Dear colleague,

If the total momentum of your cell is held at zero, a gold particle of 147 atoms in equilibrium with 500 water molecules at 300 K has the mean translational energy that equipartition would assign to 71.2 K. A model of two bodies gives this figure in closed form. I solve it first and then compare it with the result for any number of bodies.

Take N classical bodies in a periodic cell, with masses mᵢ, total mass M and centre-of-mass momenta pᵢ = mᵢvᵢ in three dimensions. The energy is H = K + H′, where K = Σ pᵢ²/2mᵢ is the translational part. The remainder H′ contains interactions, rotations and vibrations. It does not depend on the pᵢ and is unchanged by a common translation, so the total momentum P is conserved. I assume that the states of given P carry Boltzmann weights at temperature T, with no further constraint. With k for Boltzmann's constant, the partition function is

Q(P) = ∫ dΓ exp(−H/kT) δ³(P − Σpᵢ).

The phase-space measure dΓ includes the factors for Planck's constant and identical bodies. The same integral without the delta function is the canonical Q, so Q(P) is a density in momentum, with ∫ d³P Q(P) = Q. The integral containing H′ cancels from Q(P)/Q and from every average over the pᵢ, whatever the strength of the interactions.

A single body has no translation left at P = 0, so the smallest model has two. Write

p₁ = (m₁/M)P + p,  p₂ = (m₂/M)P − p.

This change of variables has a Jacobian of magnitude one and gives

K = P²/2M + p²/2μ,  μ = m₁m₂/M.

The delta function removes the integral over P, and the integral over p gives (2πμkT)^(3/2). In Q the two free momentum integrals give (2πm₁kT)^(3/2) (2πm₂kT)^(3/2). Since m₁m₂ = μM, the ratio is

Q(P)/Q = (2πMkT)^(−3/2) exp(−P²/2MkT).  (1)

Let ⟨…⟩ denote an average at P = 0. There p₁ = −p₂ = p, a Gaussian vector with ⟨p²⟩ = 3μkT. The kinetic energies Kᵢ = pᵢ²/2mᵢ and the velocity product therefore have the means

⟨K₁⟩ = (3/2)kT m₂/M,  ⟨K₂⟩ = (3/2)kT m₁/M,
⟨v₁·v₂⟩ = −⟨p²⟩/(m₁m₂) = −3kT/M.  (2)

The two bodies share a total of (3/2)kT, and the heavier one gets the smaller part.

For general N, write the delta function as (2π)⁻³ ∫ d³s exp[i s·(P − Σpⱼ)]. The canonical average of exp(−i s·pⱼ) is exp(−mⱼkTs²/2), and the product over all bodies is exp(−MkTs²/2). The Gaussian integral over s then returns (1) unchanged, with M the sum of all N masses.

To get the averages, let P fluctuate canonically for a moment and define uᵢ = vᵢ − P/M. For one Cartesian component, the canonical means of vᵢvⱼ, vᵢP and P² are kTδᵢⱼ/mᵢ, kT and MkT, where δᵢⱼ is 1 for i = j and 0 otherwise. The mean of uᵢP is thus zero, and that of uᵢuⱼ is kT(δᵢⱼ/mᵢ − 1/M). Jointly Gaussian variables that are uncorrelated are independent, so fixing P leaves the distribution of the uᵢ unchanged. At P = 0 we have uᵢ = vᵢ, and adding the three components gives

⟨Kᵢ⟩ = (3/2)kT(1 − mᵢ/M),
⟨K⟩ = (3/2)(N − 1)kT,
⟨vᵢ·vⱼ⟩ = −3kT/M for i ≠ j.  (3)

For N = 2 these are the results (2). The constraint removes (3/2)kT in all, and each body gives up the fraction mᵢ/M of that amount. I define its kinetic temperature as Tᵢ = 2⟨Kᵢ⟩/3k = T(1 − mᵢ/M). The correlation coefficient of two different bodies follows from (3):

rᵢⱼ = ⟨vᵢ·vⱼ⟩/√(⟨vᵢ²⟩⟨vⱼ²⟩) = −√[mᵢmⱼ/((M − mᵢ)(M − mⱼ))].

Now take 196.97 amu for a gold atom and m = 18.015 amu for a water molecule. The particle has m₁ = 28955 amu, the water together has m₂ = 9007.5 amu, and m₁/M = 0.763. By (1), Q(P) falls to exp(−1/2) of its peak at a drift speed |P|/M = √(kT/M) = 8.11 m/s.

Applied to the water alone, (1) shows that its summed momentum has the canonical distribution of one body of mass m₂. The constraint involves the water through this sum alone, so the two-body model reproduces the whole velocity distribution of the gold particle. In the following comparison the particle's "partner" is all the water in the two-body model, and one molecule in the full system.

Quantity | two bodies | all 501 bodies
⟨K₁⟩ of the gold (meV) | 9.20 | 9.20
Kinetic temperature of the gold (K) | 71.2 | 71.2
Kinetic temperature of the partner (K) | 228.82 | 299.86
Total ⟨K⟩ (eV) | 0.0388 | 19.4
Mean velocity product, gold and partner (m²/s²) | −197 | −197
Correlation coefficient, gold and partner | −1 | −0.0391

The totals differ by (3/2)(N − 2)kT, the energy of the molecules' motion relative to their own centre of mass. The velocity products agree because the velocity of that centre is the mean of the molecular velocities, each of which contributes the same −3kT/M.

The gap between the kinetic temperatures of gold and water is thus an equilibrium property of your cell. Rescaling the particle's value by the overall count of degrees of freedom, N/(N − 1), gives 71.3 K and leaves the gap open. To recover T, divide each body's kinetic temperature by its own factor 1 − mᵢ/M. To keep the uncorrected value for the gold within a fraction ε of T, you need m₁/M ≤ ε, that is, at least (m₁/m)(1/ε − 1) molecules. For ε = 1 % this comes to 1.59 × 10⁵ water molecules.

The kinetic temperature of the gold approaches T only when the water far outweighs the particle, while that of a single molecule stays close to T throughout. The plot shows both against the number of water molecules, for 147 gold atoms at T = 300 K, together with the value for all the water taken as one body. This last curve falls as the gold's rises and crosses it at T/2, where m₂ = m₁, which takes about 1607 molecules against the 500 in your cell.

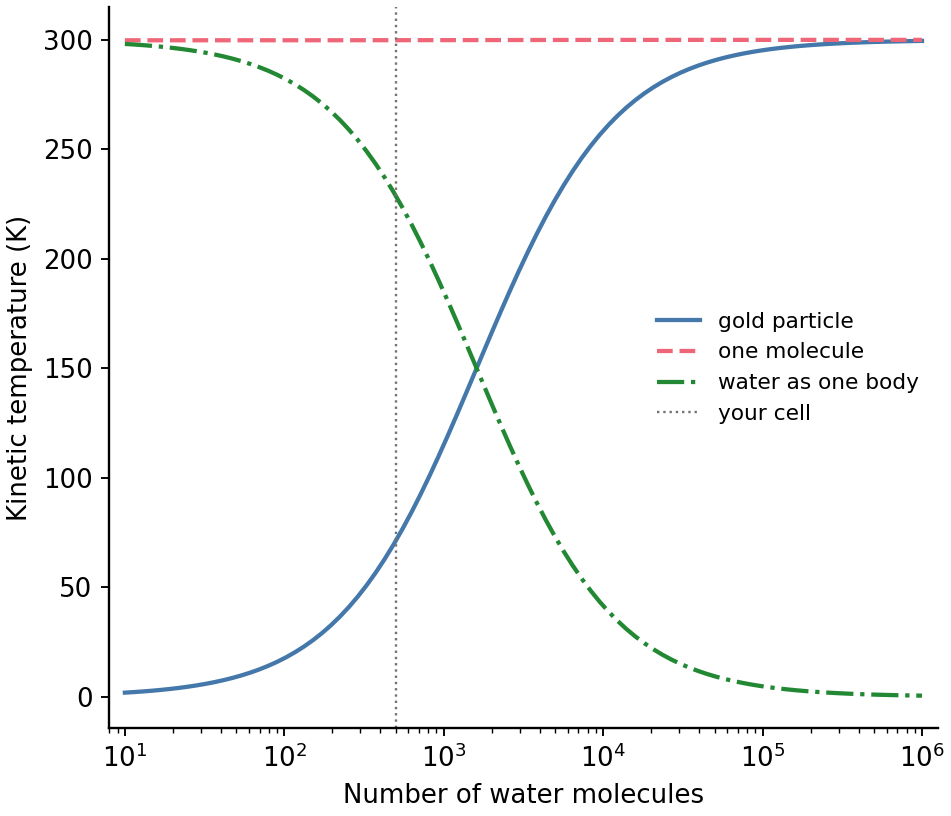

Best regards